Student: I want the elastic constants of a rock-salt crystal from an ionic model. I know the Coulomb energy per ion pair goes as −1/r. Why not differentiate that twice and be done?

Lecturer: Because changing r describes uniform expansion, and that gives one combination of constants, C11 + 2C12. A cubic crystal has three independent constants, so we need the energy under strains that change its shape. Here are the premises.

(1) The lattice is static. Point charges +Ze and −Ze sit at r₀(n₁, n₂, n₃) with integer nᵢ. The sign of each charge is σ = (−1)^(n₁+n₂+n₃), with a cation at the origin.
(2) Nearest neighbours also repel through a central pair potential φ(r). Strain changes neither Z nor the function φ.
(3) r₀ is the spacing at zero stress.
(4) The unstrained crystal is stable against a relative shift of its two sublattices.
(5) There is no macroscopic electric field. Coulomb sums are taken with a smooth Gaussian cutoff whose width then goes to infinity.

I use SI units and write k = Z²e²/(4πε₀) and K = k/r₀⁴. In Gaussian units K is Z²e²/r₀⁴. K has the dimension of a pressure.

Student: Premise (4) looks suspicious. When you strain the crystal, the sublattices could slide against each other and lower the energy. You would miss that.

Lecturer: Inversion symmetry settles it. A homogeneous strain sends each lattice vector x to Fx, with one matrix F for all ions. Seen from any ion, the neighbours n and −n carry the same charge and end up at opposite positions. Their forces on that ion cancel. So zero relative shift remains a stationary point, and by (4) and continuity it remains a minimum for small strain. No internal relaxation occurs.

STRAIN AND ENERGY

Lecturer: Define the strain η = ½(FᵀF − 1). The squared length of a strained lattice vector is then

r² = r₀²(|n|² + 2 Σᵢⱼ ηᵢⱼ nᵢ nⱼ).

Three parameters suffice: η₁₁ = a, η₂₂ = b, and η₁₂ = η₂₁ = g/2. With s = |n|² + 2a n₁² + 2b n₂² + 2g n₁n₂ we have r = r₀√s.

There is one ion per volume r₀³, so an ion pair occupies 2r₀³. Let U be the energy per ion pair and w = U/(2r₀³) the energy per unstrained volume. Cubic symmetry and zero initial stress give, to second order,

w = w₀ + ½C11(a² + b²) + C12 ab + ½C44 g².

Hence C11 = ∂²w/∂a², C12 = ∂²w/∂a∂b and C44 = ∂²w/∂g², all at zero strain.

Student: Elastic constants are defined with the small strain ε, the symmetric part of the displacement gradient. Your η contains quadratic terms as well.

Lecturer: It does: η = ε plus terms of second order in the displacement gradient. Those terms could enter w at second order only through the part of w linear in η. At zero stress that linear part vanishes, so both definitions give the same constants. I will show you the cancellation explicitly for shear once we have φ′.

THE COULOMB SUM

Lecturer: Half the interaction energy of the cation plus half that of the anion gives, per ion pair,

U_C = (k/r₀) Σ′ σ/√s,

where the prime omits n = 0.

Student: Differentiate under the sum, then. For C12 I get terms σ n₁²n₂²/|n|⁵. They fall off like 1/|n|, while the number of ions in a shell grows like |n|². That sum does not converge absolutely.

Lecturer: Correct, and this is why premise (5) states how to sum. Use the integral

1/√s = (1/√π) ∫₀^∞ t^(−1/2) e^(−ts) dt

and include the cutoff factor e^(−δs). Define Θ(t) = Σ σ e^(−ts), now with n = 0 included. That extra term equals 1, so

U_C = (k/(r₀√π)) ∫₀^∞ t^(−1/2) [Θ(t+δ) − 1] dt.

Student: And you are allowed to set δ = 0?

Lecturer: Look at both ends of the integral. For large t, Θ − 1 decays exponentially. For small t, apply Poisson summation with the matrix M = 1 + 2η:

Θ(t) = (π/t)^(3/2) (det M)^(−1/2) Σ_m exp[−π² h·M⁻¹h/t], with h = m + (½, ½, ½).

The halves come from the alternating charges. Since h is never zero, every exponent is negative, and Θ vanishes faster than any power of t as t → 0. The bracket is therefore bounded near t = 0 and integrable with the weight t^(−1/2), so dominated convergence permits δ → 0. The strain derivatives of Θ also vanish rapidly at both ends, so we may differentiate under the integral.

At zero strain the triple sum factorises: Θ = θ³, with

θ(t) = Σₙ (−1)ⁿ e^(−n²t), n running over all integers.

The unstrained Coulomb energy is U_C = −αk/r₀, which defines the Madelung constant

α = −(1/√π) ∫₀^∞ t^(−1/2)(θ³ − 1) dt = 1.7476.

EQUILIBRIUM

Lecturer: The first derivative fixes φ′. Each derivative with respect to a brings down −2t n₁², and Σ(−1)ⁿ n² e^(−n²t) = −θ′(t). So ∂Θ/∂a = 2tθ′θ², and

∂U_C/∂a = (2k/(r₀√π)) ∫₀^∞ t^(1/2) θ′θ² dt.

Write θ′θ² = ⅓(θ³ − 1)′ and integrate by parts. The boundary term t^(1/2)(θ³ − 1) vanishes at both ends, leaving

∂U_C/∂a = −(k/(3r₀√π)) ∫₀^∞ t^(−1/2)(θ³ − 1) dt = αk/(3r₀).

Now the repulsion. An ion pair owns six nearest-neighbour bonds, two along each axis. The two along x have length r₀√(1+2a), so their energy changes at the rate 2r₀φ′(r₀). Zero stress requires the sum to vanish:

φ′(r₀) = −αk/(6r₀²).

Student: That agrees with minimising −αk/r + 6φ(r). Fine. But you promised a cancellation in shear.

Lecturer: Take the symmetric displacement gradient x → x + (γ/2)y, y → y + (γ/2)x. Then g = γ, but also a = b = γ²/8. The four bonds along x and y have length r₀√(1+γ²/4), which to second order is r₀(1 + γ²/8). They contribute

4φ′r₀γ²/8 = φ′r₀γ²/2 = −αkγ²/(12r₀).

The Coulomb energy changes through a and b by

(αk/(3r₀))(γ²/8 + γ²/8) = +αkγ²/(12r₀).

The two cancel. What remains at order γ² is the true g² term.

SECOND DERIVATIVES

Lecturer: First the repulsion. Put r = r₀√(1+2a). At a = 0, dr/da = r₀ and d²r/da² = −r₀. The chain rule gives

d²φ/da² = r₀²φ″ − r₀φ′.

Two bonds divided by the volume 2r₀³ contribute φ″/r₀ − φ′/r₀² to C11. Inserting φ′ turns this into φ″/r₀ + (α/6)K.

For C12 we would need a bond whose length depends on both a and b. For C44 we would need one with n₁n₂ ≠ 0. Nearest neighbours lie on the axes, so there is no such bond. The repulsion contributes nothing to C12 or C44.

Student: So the resistance to shear is purely electrostatic? Pulling charges out of their ideal arrangement ought to release Coulomb energy.

Lecturer: Let the second derivatives decide. They bring down two factors:

∂²Θ/∂a∂b = 4t² Σ σ n₁²n₂² e^(−t|n|²) = 4t² θ′²θ,
∂²Θ/∂g² = 4t² Σ σ n₁²n₂² e^(−t|n|²) = 4t² θ′²θ,
∂²Θ/∂a² = 4t² Σ σ n₁⁴ e^(−t|n|²) = 4t² θ″θ².

Define two pure numbers:

P = (4/√π) ∫₀^∞ t^(3/2) θ′²θ dt,
Q = (4/√π) ∫₀^∞ t^(3/2) θ″θ² dt.

The Coulomb contributions are then QK/2 to C11 and PK/2 to both C12 and C44. The one-dimensional Poisson form,

θ(t) = √(π/t) Σ_m exp[−π²(m+½)²/t],

is a sum of positive terms. So θ > 0 and P > 0: the Coulomb energy opposes this shear.

Student: Do I have to evaluate P and Q separately?

Lecturer: No. They are linked through

(θ³)″ = 3θ²θ″ + 6θθ′².

This gives

Q + 2P = (4/(3√π)) ∫₀^∞ t^(3/2)(θ³)″ dt.

Integrate by parts twice, using θ³ − 1 as the antiderivative of (θ³)′. The boundary terms t^(3/2)(θ³)′ and t^(1/2)(θ³ − 1) vanish at both ends. The factors 3/2 and 1/2 come down, and the two minus signs multiply to plus:

Q + 2P = (4/(3√π)) · (3/4) ∫₀^∞ t^(−1/2)(θ³ − 1) dt = −α.

Numerical integration of the single integral for P gives P = 0.6955, and therefore Q = −α − 2P = −3.139.

THE ELASTIC CONSTANTS

Lecturer: Collect the terms in C11. The coefficient of K is

Q/2 + α/6 = −α/2 − P + α/6 = −(α/3 + P).

The results are

C11 = φ″(r₀)/r₀ − (α/3 + P)K = φ″(r₀)/r₀ − 1.278 Z²e²/(4πε₀r₀⁴),

C12 = C44 = (P/2)K = 0.348 Z²e²/(4πε₀r₀⁴).

Student: The equality C12 = C44 looks like an accident of nearest-neighbour repulsion.

Lecturer: Trace where it came from. Every energy here is a function of s. Differentiating once by a and once by b multiplies its second derivative by (2n₁²)(2n₂²). Differentiating twice by g multiplies it by (2n₁n₂)². These factors are equal for each pair of ions, whatever the central potential. The ingredients are central pair forces, inversion symmetry at each ion, and zero stress. Adding central repulsion between more distant neighbours would therefore preserve the equality.

Student: Can you recover the bulk modulus from this? It would test the signs.

Lecturer: Set all three normal strains equal to a. The energy density rises by (3/2)C11a² + 3C12a². The relative volume change is 3a to first order, so the same energy is ½B(3a)². Hence

B = (C11 + 2C12)/3 = φ″/(3r₀) − αK/9.

P has dropped out, as it must, because uniform expansion involves α alone.

For a power law φ = λ r^(−n), with n now the repulsion exponent, φ″ = −(n+1)φ′/r₀. The equilibrium condition turns this into φ″/r₀ = (n+1)αK/6. Therefore

B = (n+1)αK/18 − 2αK/18 = (n−1)αK/18 = (n−1)αZ²e²/(72πε₀r₀⁴).

Now check it without lattice strains. The energy per pair is U(r) = −αk/r + 6λ/rⁿ, and its volume is V = 2r³. At equilibrium B = V d²U/dV² = U″(r₀)/(18r₀). Equilibrium gives nλ/r₀^(n+1) = αk/(6r₀²), so

U″(r₀) = −2αk/r₀³ + (n+1)αk/r₀³ = (n−1)αk/r₀³.

Division by 18r₀ reproduces B.

Student: Then any n above 1 makes a stable crystal.

Lecturer: Stable against uniform compression. The quadratic strain energy of a cubic crystal is positive for every nonzero strain when C11 + 2C12 > 0, C44 > 0 and C11 − C12 > 0. The last condition reads

(n+1)α/6 > α/3 + P + P/2,

that is, n > 1 + 9P/α = 4.58. This is the stricter demand on n.

Which repulsion exponents make the crystal stable against shear as well as compression? For the power-law repulsion, the plot shows C11, B and the common value C12 = C44 against n, all divided by K. B rises from zero at n = 1, but C11 exceeds C12 only to the right of n = 4.58, where all three lines meet.

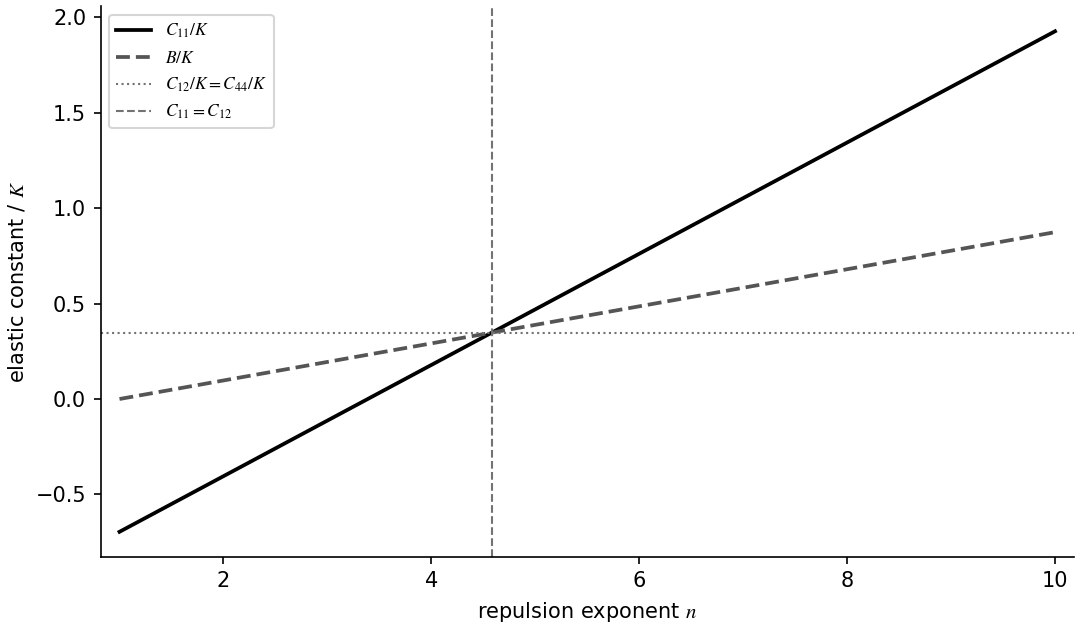

ILLUSTRATION: CALCIUM OXIDE WITH AN EFFECTIVE CHARGE

Student: Let me try CaO. The formal charge is Z = 2, so I should insert that.

Lecturer: Treat Z as a parameter of the model and let the elastic data determine it. The compiled room-temperature values (Speziale 2006) are C11 = 219.4 GPa, C12 = 58.1 GPa and C44 = 80 GPa. For the spacing I take an assumed r₀ = 2.4 Å. The fit equates the static-lattice constants with these data.

Student: But the measured C12 and C44 differ. Your model says they are equal.

Lecturer: So it cannot match both. Choose the common value C that minimises (C − C12)² + (C − C44)². That is their mean, C = 69.0 GPa. The steps are:

K = 2C/P = 199 GPa,

Z = √(4πε₀r₀⁴K/e²) = 1.69,

φ″(r₀) = r₀[C11 + (α/3 + P)K] = 114 N/m,

(n+1)α/6 = C11/K + α/3 + P, so that n = 7.18,

B = (n−1)αK/18 = 119 GPa.

The exponent exceeds the stability bound. The bulk modulus lies 7.30 GPa above (C11 + 2C12)/3 formed from the compiled constants. That excess is 2(C − C12)/3, the direct price of forcing C12 and C44 to be equal.

Student: Perhaps the charge came out below 2 only because you averaged.

Lecturer: Fit C12 alone and you get Z = 1.55. Fit C44 alone and you get Z = 1.82. Both are below 2. With Z = 2 the model would give C12 = C44 = 96.7 GPa, above both compiled values.

Student: And the assumed spacing?

Lecturer: At fixed C, Z is proportional to r₀², so the averaged fit would reach Z = 2 at r₀ = 2.61 Å. The exponent n depends on the ratio C11/C alone and does not change with r₀. Thus at the assumed spacing the rigid-ion model of CaO has effective charge 1.69 and repulsion exponent 7.18.